Subthreshold swing with traps behind a barrier: comments on one formula

The formula under comment, for a stack of gate, insulator, barrier and channel with traps at the insulator/barrier interface, is

S = (kT/q) ln 10 · [(1 + C_it/C_d)(1 + C_s/C_b) + C_s/C_d].

When C_s tends to zero it becomes

S = (kT/q) ln 10 · (1 + C_it/C_d).

[1] On the symbols.
S = dV_G/d(log₁₀ I) is the gate voltage per decade of drain current I. All capacitances are per unit area: C_d for the insulator, C_b for the barrier, C_it for the traps that follow the gate sweep, and C_s for everything on the channel side. The charge q is positive. The potentials ψ_i at the insulator/barrier interface and ψ_s at the channel plane are counted from the grounded source, and a rise of either lowers the energy of an electron there. Constant work-function terms are absorbed into V_G.

[2] On the factor (kT/q) ln 10.
It comes from the channel electrons alone. Take a small fixed drain voltage and a constant mobility, so that I is proportional to the sheet density n. Take Boltzmann statistics and one subband that moves rigidly with ψ_s, so that n is proportional to exp(qψ_s/kT). Then d(ln I)/dψ_s = q/kT, and

S = (kT/q) ln 10 · dV_G/dψ_s.

The square bracket is therefore dV_G/dψ_s.

[3] On a simple model that contains the result.
Two potentials, one trap level and one subband suffice. The interface carries N_t traps per area at a single energy, with occupation f. The channel plane carries n electrons per area. Below it lies an undoped GaN layer without space charge, of capacitance C_0, on a grounded back plane. Polarisation and other fixed charges enter as constant sheets σ_i and σ_s at the two planes. Gauss's law at the channel plane and at the interface gives

C_b(ψ_i − ψ_s) = C_0 ψ_s + qn − σ_s,
C_d(V_G − ψ_i) = C_b(ψ_i − ψ_s) + qN_t f − σ_i.

Acceptor traps carry the charge −qf each, donor traps q(1 − f). The two differ by a constant, which σ_i takes up, so the swing does not depend on the trap type.

[4] On solving it in closed form.
Finding the current from the gate voltage means solving a transcendental equation. Finding the gate voltage from the current needs none. Choose a working point, marked by a star, where the trap level is half filled and the density is n*. Write v = kT/q and

x = (ψ_s − ψ_s*)/v = ln(n/n*),
y = (ψ_i − ψ_i*)/v,
c_n = qn*/v,
c_t = qN_t/v.

Subtracting the two charge equations at the working point removes σ_i and σ_s, and leaves

y = x + [C_0 x + c_n(eˣ − 1)]/C_b,
f = 1/(1 + e⁻ʸ),
(V_G − V*)/v = y + [C_0 x + c_n(eˣ − 1) + c_t(f − 1/2)]/C_d.

For each x the three lines are evaluated in order. This is the complete transfer curve of the model.

[5] On the step from the curve to the bracket.
Differentiate the three lines with respect to x and define

C_s = C_0 + qn/v,
C_it = (qN_t/v) f(1 − f).

The first line gives dy/dx = 1 + C_s/C_b. The third gives

dV_G/dψ_s = dy/dx + [C_s + C_it dy/dx]/C_d = (1 + C_it/C_d)(1 + C_s/C_b) + C_s/C_d.

This is the general bracket at every point of the curve, with no expansion in C_s or C_it. The derivation also settles what C_s contains: the GaN layer and the mobile electrons.

[6] On where C_it is connected.
The electrons that fill the traps may pass through the channel and the barrier, which suggests drawing C_it in parallel with C_b. That drawing is wrong. In equilibrium with the source the occupation depends on the trap energy relative to the Fermi level. The Fermi level is fixed by the source, while the trap energy moves with ψ_i. Hence C_it responds to ψ_i, not to ψ_i − ψ_s, and runs from the interface to ground. The parallel drawing would give

dV_G/dψ_s = 1 + C_s/(C_b + C_it) + C_s/C_d,

which tends to 1 when C_s tends to zero, so the traps would drop out of the swing.

[7] On numbers for a model stack.
Let HfO₂ of 10 nm lie on an InAlN barrier of 8 nm and on 1000 nm of undoped GaN, at 400 K, with the c axis normal to the layers. The relative permittivities of insulator and barrier are assumed to be 20 and 10. For GaN the compiled static value along c, 10.4 at 300 K (Ioffe Institute), is assumed to hold at 400 K as well. The trap density is assumed to be N_t = 10¹² cm⁻², and the working point is set at n* = 10⁸ cm⁻². Each capacitance of a layer is its permittivity divided by its thickness:

C_d = 0.0177 F/m²
C_b = 0.0111 F/m²
C_0 = 9.21 × 10⁻⁵ F/m²
qn*/v = 4.65 × 10⁻⁶ F/m²
C_it at half filling = qN_t/(4v) = 0.0116 F/m²

With (kT/q) ln 10 = 79.4 mV per decade, the general formula gives S = 133.0 mV per decade at the working point. The limit of small C_s gives 131.5 mV per decade. These are values of the model stack, since they rest on the assumed parameters.

[8] On comparing the model with the general statement.
The fourth column below is a difference quotient of the explicit curve in [4], taken between x − 0.001 and x + 0.001 and multiplied by v ln 10. The fifth is the general formula with the local f and n. Both are in mV per decade.

n/n* | f | V_G − V* (mV) | S from curve | S from formula
1/10 | 0.0893 | -117.6 | 97.5 | 97.5
1 | 1/2 | 0 | 133.0 | 133.0
10 | 0.911 | 117.8 | 98.1 | 98.1

The swing is larger at the middle point than at the other two, because f(1 − f) has its maximum at half filling. One trap level thus makes a local bulge in S, not a constant slope.

[9] On "small C_s".
Small compared with what? Factor the bracket:

(1 + C_it/C_d) · [1 + C_s/C_b + C_s/(C_d + C_it)].

The short formula requires C_s to be small against C_b and against C_d + C_it. At the working point the second factor exceeds 1 by 1.2 per cent. A thick undoped GaN layer makes C_0 small, but C_s also contains qn/v. The two parts are equal at n = C_0 v/q = 1.98 × 10⁹ cm⁻². Thickness alone does not secure the limit; the density must be low as well.

Up to what channel density does the short formula follow the general one? The plot shows both for the model stack at 400 K, with N_t = 10¹² cm⁻², half filling at n* = 10⁸ cm⁻² and the same local C_it in both formulas. They stay close through the bulge, but above the marked density, where the two parts of C_s are equal, they separate: the short formula falls towards (kT/q) ln 10, while the general one passes through a minimum and rises with qn/v.

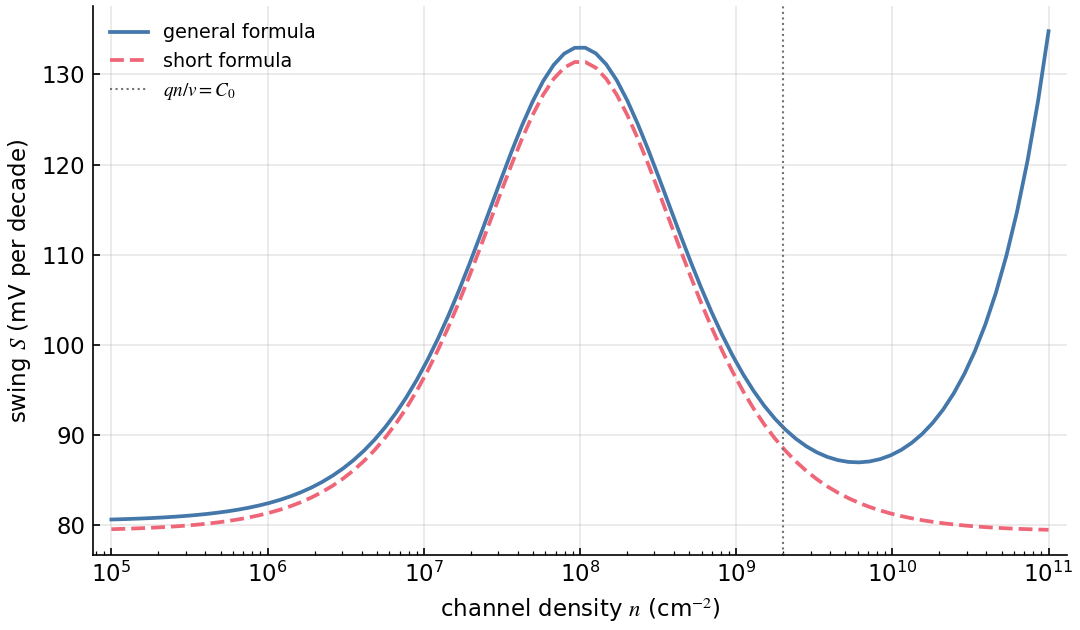

[10] On the missing barrier.
C_b is absent from the short formula, although the barrier lies between gate and channel. When C_s vanishes, no change of charge occurs on the channel side, so the field in the barrier does not change and ψ_i and ψ_s move together. The gate has to charge the traps through the insulator alone.

This matters when C_it is extracted from a swing. Suppose the series capacitance C_g = C_d C_b/(C_d + C_b) is put in place of C_d. The extracted value is then

C_it · C_b/(C_b + C_d),

which for the model stack is 0.385 times the true one. The thinner the insulator at fixed barrier, the larger C_d and the smaller this factor.

[11] On moving the same traps to the channel plane.
If C_it sits at the barrier/channel interface, it adds to C_s, and the bracket becomes

1 + (C_s + C_it)(1/C_b + 1/C_d).

Subtracting the bracket for separated traps leaves (C_it/C_b)(1 − C_s/C_d). For C_s < C_d the separated traps therefore degrade the swing less than the same capacitance at the channel. In the model stack the channel position would give 215.9 mV per decade instead of 133.0 mV per decade.

[12] On a swing read over a whole decade.
The formula is a local slope. In the limit C_s → 0 the curve of [4] reduces, with r = I/I*, to

V_G − V* = (kT/q) ln r + (qN_t/C_d)[r/(1 + r) − 1/2].

Take the decade centred on the working point, from r = 1/√10 to r = √10. The voltage needed is

ΔV = (kT/q) ln 10 + (qN_t/C_d)(√10 − 1)/(√10 + 1).

This is 126.4 mV, against a local swing of 131.5 mV per decade in the same limit. With C_s kept, the explicit curve gives 127.8 mV over the decade, against 133.0 mV per decade locally. The decade reading is lower because it averages over the bulge. Over the full range of r the traps add qN_t/C_d = 90.5 mV to the gate voltage, whatever their energy.

[13] On one level and a continuous density.
For a density D_it per area and energy that is constant over the whole energy axis, sum the single-level contributions:

C_it = q² D_it ∫ f(1 − f) dE/kT = q² D_it,

since the integral equals 1. The half-filled level has the same C_it as a constant density of N_t/(4kT) = 7.25 × 10¹² eV⁻¹ cm⁻².

The temperature dependence differs, however. For the level held at half filling, the short formula reads

S = ln 10 · [kT/q + qN_t/(4C_d)],

so the trap term does not depend on T if C_d does not. For the constant density,

S = ln 10 · (kT/q)(1 + q² D_it/C_d),

and the whole swing is proportional to T. Equal swings at one temperature do not imply equal trap spectra.

[14] On "responding".
C_it counts traps whose occupation stays in equilibrium with the source during the sweep. If the occupation is frozen instead, f is a constant, C_it = 0, and the bracket is 1 + C_s/C_b + C_s/C_d. The model stack then has S = 80.5 mV per decade. The frozen charge −qN_t f still shifts the curve along the voltage axis by qN_t f/C_d relative to empty traps. A swing near the trap-free value therefore limits the responding C_it, not the total number of traps.